Question: Why does one linear solve give the orbital-relaxed MP2 dipole moment?

I want the MP2 dipole moment of CO as the derivative of the energy with respect to an electric field, with the orbitals allowed to relax. The MP2 energy is not stationary in the orbitals, so the chain rule seems to ask for the response of the orbitals and amplitudes to each field component. How does a Lagrangian replace all of these by one linear solve? Could someone give two independent derivations, say what each assumes, and show an example small enough to check by hand?

Answer

Notation and statement

Let E(t,g) be an energy expression with real wavefunction parameters t = (t₁, …, tₙ) and m perturbation strengths. The perturbations are taken one at a time, and g stands for any one of them. The parameters are fixed by conditions e(t,g) = 0, which define t(g). The energy to be differentiated is

W(g) = E(t(g), g).

Subscripts t and g denote partial derivatives at the reference point g = 0, t = t₀, where e(t₀,0) = 0. Vectors are columns, and the Jacobian J has the elements Jᵢⱼ = ∂eᵢ/∂tⱼ.

The Lagrangian is L(t,z,g) = E + z·e, with one multiplier for each condition. The claim is that L is stationary in t and z when

e = 0 and Jᵀz = −E_t,   (1)

and that then

dW/dg = E_g + z·e_g.   (2)

Equation (1) contains no derivative with respect to g, so the same z serves all m perturbations.

Route 1: compute the response, then eliminate it

Assume that there are n conditions, that E and e are continuously differentiable, and that J is invertible. By the implicit function theorem there is then a locally unique, differentiable solution t(g) through t₀. Write t′ = dt/dg.

The function e(t(g),g) vanishes for all small g, so its derivative vanishes too:

J t′ = −e_g.   (3)

The chain rule for the energy gives

dW/dg = E_g + E_t·t′.   (4)

Used as they stand, these equations require m solves, because the right side of (3) changes with the perturbation. But (4) needs a single scalar product of t′, with a vector E_t that is the same for every perturbation. Insert t′ = −J⁻¹e_g and move the matrix to the other factor, using x·(My) = (Mᵀx)·y:

E_t·t′ = −E_t·(J⁻¹e_g) = −[(Jᵀ)⁻¹E_t]·e_g.

Define z = −(Jᵀ)⁻¹E_t. This is the solution of the linear system in (1), and E_t·t′ = z·e_g turns (4) into (2).

Finally, differentiating E + z·e gives ∂L/∂z = e and ∂L/∂t = E_t + Jᵀz. Both vanish for this z, so the vector found by elimination makes L stationary.

Route 2: stationarity and a remainder estimate

This route neither differentiates t(g) nor inverts J. Start from L and expand it about (t₀,z) at g = 0. The first-order change is

δL = (E_t + Jᵀz)·δt + e·δz.

It vanishes for all δt and δz if and only if (1) holds. Assume that a solution z of (1) exists, and hold it fixed from now on.

Let t(g) be a branch of solutions of the conditions, and put δ = t(g) − t₀. The added term z·e is zero on that branch, so

W(g) = L(t₀ + δ, z, g),   (5)

although z belongs to g = 0.

Assume that E and e have continuous second derivatives. On a small closed ball about the reference point, the Hessian of L with respect to (t,g) then has a norm bounded by some constant M. Taylor's theorem applied to (5) gives

W(g) = W(0) + (E_t + Jᵀz)·δ + (E_g + z·e_g) g + ρ,

with |ρ| ≤ (M/2)(|δ|² + g²).

The term linear in δ is zero by (1). Dividing by g leaves

|[W(g) − W(0)]/g − (E_g + z·e_g)| ≤ (M/2)(|δ|²/|g| + |g|).   (6)

Assume finally that |δ|²/|g| → 0 as g → 0. The right side of (6) then tends to zero, which proves both that W is differentiable at g = 0 and that its derivative is (2).

Thus t and z of zeroth order determine the energy through first order. This is the lowest case of the 2n+1 rule, where n denotes the order in the perturbation.

What each route assumes

Both routes assume that the conditions hold at the reference point, and that E_g and e_g include all explicit dependence on g, including that of any basis functions. Neither assumes E_t = 0. If E_t does vanish, z = 0 solves (1), and (2) reduces to the Hellmann–Feynman form dW/dg = E_g.

Route 1 needs continuous first derivatives and a square, invertible J. From these it obtains the existence, uniqueness and differentiability of t(g), and a unique z.

Route 2 needs continuous second derivatives, but allows a singular or rectangular J. In exchange it assumes two things:

• A multiplier exists. By the Fredholm alternative, this means that E_t is orthogonal to every vector u with Ju = 0. If there are several multipliers, all give the same value of (2), since the limit in (6) is unique.

• A branch exists with |δ|²/|g| → 0. For an invertible J this follows from the implicit function theorem, which gives |δ| = O(|g|).

Two scalar examples, both with t₀ = 0 and J = E_t = 0, show the role of the last premise. In both, any z solves (1).

For e = t³ − g² and E = g + t², the branch t = |g|^(2/3) has no derivative at g = 0, so Route 1 does not apply. Route 2 does, because |δ|²/|g| = |g|^(1/3). Equation (2) gives 1, which is the slope of W = g + |g|^(4/3) at zero.

For e = t² − g and E = t², with g ≥ 0, the branch t = √g has |δ|²/|g| = 1. The slope of W = g is 1, while (2) gives the arbitrary number −z. The premise therefore cannot be dropped.

Application to the MP2 dipole moment

For CO, take a closed-shell Hartree–Fock reference with real orbitals, fixed nuclei and a field-independent basis. The parameters are the occupied–virtual rotations κ and the doubles amplitudes T. The conditions e₁ = 0 set the Hartree–Fock orbital gradient to zero. The conditions e₂ = 0 are the first-order amplitude equations, written with the full occupied and virtual Fock blocks so that they also hold for noncanonical orbitals.

Since e₁ does not contain T, the Jacobian is block triangular, with blocks J₁₁ = ∂e₁/∂κ, J₂₁ = ∂e₂/∂κ and J₂₂ = ∂e₂/∂T. Equation (1) becomes

J₂₂ᵀz₂ = −E_T,
J₁₁ᵀz₁ = −E_κ − J₂₁ᵀz₂.   (7)

With canonical orbitals at zero field, J₂₂ is diagonal. Its entries are the sums of two virtual orbital energies minus two occupied ones, so the first line is a division. The second line is the one linear solve, the Z-vector equation. J is invertible if the orbital gap is positive and the orbital Hessian J₁₁ is nonsingular.

Let q be the elementary charge. A uniform field F adds qF·r to the one-electron Hamiltonian h and −F·μ_nuc to the energy, where μ_nuc is the nuclear dipole. Define the relaxed density in the fixed basis by Pₖₗ = ∂L/∂hₖₗ. Then (2) gives all three components of the dipole:

μ = −dW/dF = μ_nuc − q Σₖₗ Pₖₗ rₖₗ.   (8)

The part of P that comes from z₁·e₁ is the orbital relaxation.

A model polar bond

Take two electrons in two orthonormal site orbitals A and B at x = −d/2 and x = +d/2, each site carrying a core charge +q. The hopping element is −β with β > 0, the on-site repulsion is U > 0, and the site energies are +v/2 and −v/2. In a field F along x, v = Δ − qdF, where Δ is the zero-field difference. Hence μ = qd dW/dv.

Write the occupied and virtual orbitals as

φ₁ = cos α |A⟩ + sin α |B⟩,
φ₂ = sin α |A⟩ − cos α |B⟩,

with α = π/4 + θ/2 and |θ| < π/2. Abbreviate s = sin θ and c = cos θ.

The one-electron integrals are h₁₁ = −h₂₂ = −βc − vs/2. The repulsion integrals, in chemists' notation, are (φ₁φ₁|φ₁φ₁) = U(1 + s²)/2 and (φ₁φ₁|φ₂φ₂) = (φ₁φ₂|φ₁φ₂) = K = Uc²/2. The diagonal Fock elements h₁₁ + (φ₁φ₁|φ₁φ₁) and h₂₂ + K differ by

D = 2βc + vs − Us².

There is one doubles amplitude τ, so t = (θ,τ), and

E = −2βc − vs + U(1 + s²)/2 + Kτ,
e₁ = 2βs − vc + Usc,
e₂ = K + 2τD.   (9)

The first three terms of E are the Hartree–Fock energy, and e₁ is their θ derivative. The conditions give

v = 2β tan θ + U sin θ,  D = 2β/c,  τ = −Kc/(4β).

The first equation has one root for each v, because its right side increases monotonically from −∞ to +∞.

Differentiating (9) and then inserting this solution yields

J₁₁ = D + Uc²,  J₂₁ = −Usc(1 + 2τ),  J₂₂ = 4β/c,
E_θ = −Uscτ,  E_τ = K.

The determinant J₁₁J₂₂ is positive, so both routes apply. Equations (7) give

z₂ = τ,  z₁ = 2Usc τ(1 + τ)/J₁₁.

With E_v = −s and e_v = (−c, 2sτ), equation (2) gives

μ = qd (−s + 2sτ² − cz₁).   (10)

The three terms are the Hartree–Fock dipole, the correlation correction at frozen orbitals, and the orbital relaxation.

As a check, solve (3) directly: θ′ = c/J₁₁ and τ′ = −(2sτ + J₂₁θ′)/J₂₂. Then (4) gives dW/dv = −s + 2sτ² − 2Usc τ(1 + τ)θ′, in agreement with (10).

The same multipliers give the other two derivatives without a further solve:

dW/dβ = −2c + 2sz₁ + 4cτ²,
dW/dU = (1 + s²)/2 + c²τ + scz₁ − 2s²τ².

Now take the assumed parameters β = 3 eV, U = 6 eV, Δ = 4 eV and d = 1.1 Å. The results belong to this model and are not values for CO. At zero field, θ = 0.330 rad, τ = −0.212 and z₁ = −0.0524. The contributions to the dipole along x are:

Hartree–Fock: -1.712 debye
Correlation at frozen orbitals: 0.153 debye
Orbital relaxation: 0.262 debye
Relaxed MP2 total: -1.297 debye

Both corrections reduce the magnitude of the dipole, and the relaxation is the larger of the two.

The correction to the Hartree–Fock dipole and its two parts from (10) are plotted against Δ, with β = 3 eV, U = 6 eV and d = 1.1 Å held fixed. Both parts vanish for the symmetric bond, where s = 0, and fade at large Δ, where the electrons settle on site B and τ tends to zero. The relaxation term is the larger one over the whole range, so leaving out z₁ would lose more than half of the correction.

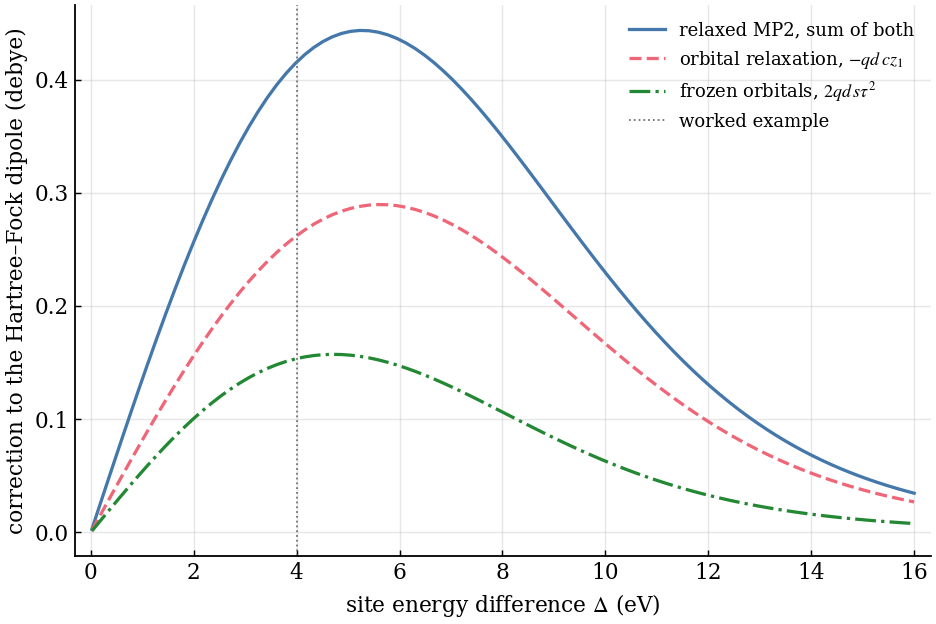

For comparison, central differences of W with a step of ±0.001 eV, with θ and τ solved afresh at each displaced point, give:

dW/dv: -0.24546 by differences, -0.24546 from (2)
dW/dβ: -1.75649 by differences, -1.75649 from (2)
dW/dU: 0.33760 by differences, 0.33760 from (2)

The differences take six additional solutions of the nonlinear conditions, while all three values from (2) come from the single pair (z₁, z₂).